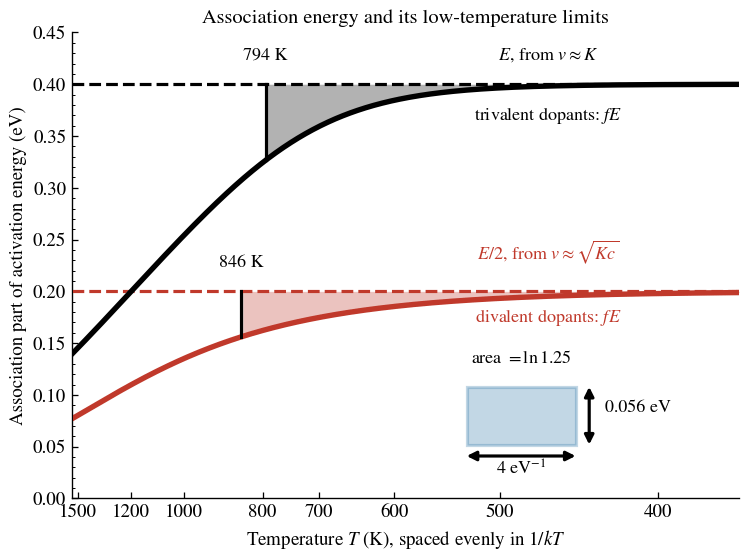

**Range of the low-temperature formulas.** In a model fluorite oxide with tetravalent host cations, oxygen vacancies bind to dopants as simple pairs with energy $E$. Let $v$ be the number of free vacancies per cation, $c$ that of dopants, and $K\propto e^{-E/kT}$ the dissociation constant of a pair. On cooling, $v$ tends to $K$ for trivalent dopants, half of which stay unpaired, and to $\sqrt{Kc}$ for divalent ones, which are as numerous as the vacancies. The dashed lines are the slopes of these limits; the solid curves show $fE$, the part of $E$ that actually enters the activation energy for conduction.

Because the horizontal scale is even in $\beta=1/kT$, the gap between line and curve integrates to the error in $v$:

$$
\ln\frac{v_{\text{limit}}}{v}=\int_{1/kT}^{\infty}\left(E_{\text{limit}}-fE\right)d\beta ,
$$

where $E_{\text{limit}}$ is the dashed level. Each shaded region, with its tail beyond the frame, has the area of the blue tile. From its vertical edge towards lower temperature, the formula therefore overestimates $v$ by at most 25%. The length of that edge is the error in the activation energy there, about a fifth of the dashed level in both cases.

At this tolerance the divalent formula reaches the higher temperature. At a tolerance of 10% the order is reversed, because the red region has the longer tail: the trivalent formula then holds up to about 680 K, the divalent one only to about 645 K. Far to the right each gap closes exponentially, at a rate equal to its own dashed level, so the area still remaining is roughly the gap divided by that level. Applied at 500 K, this gives an error of about 3% for divalent dopants and 1% for trivalent ones.

The temperatures hold for $E=0.40$ eV and 0.005 vacancies per cation, with dilute, separated dopants. In a real crystal the range also ends on the cold side, where vacancies no longer equilibrate between free and bound sites.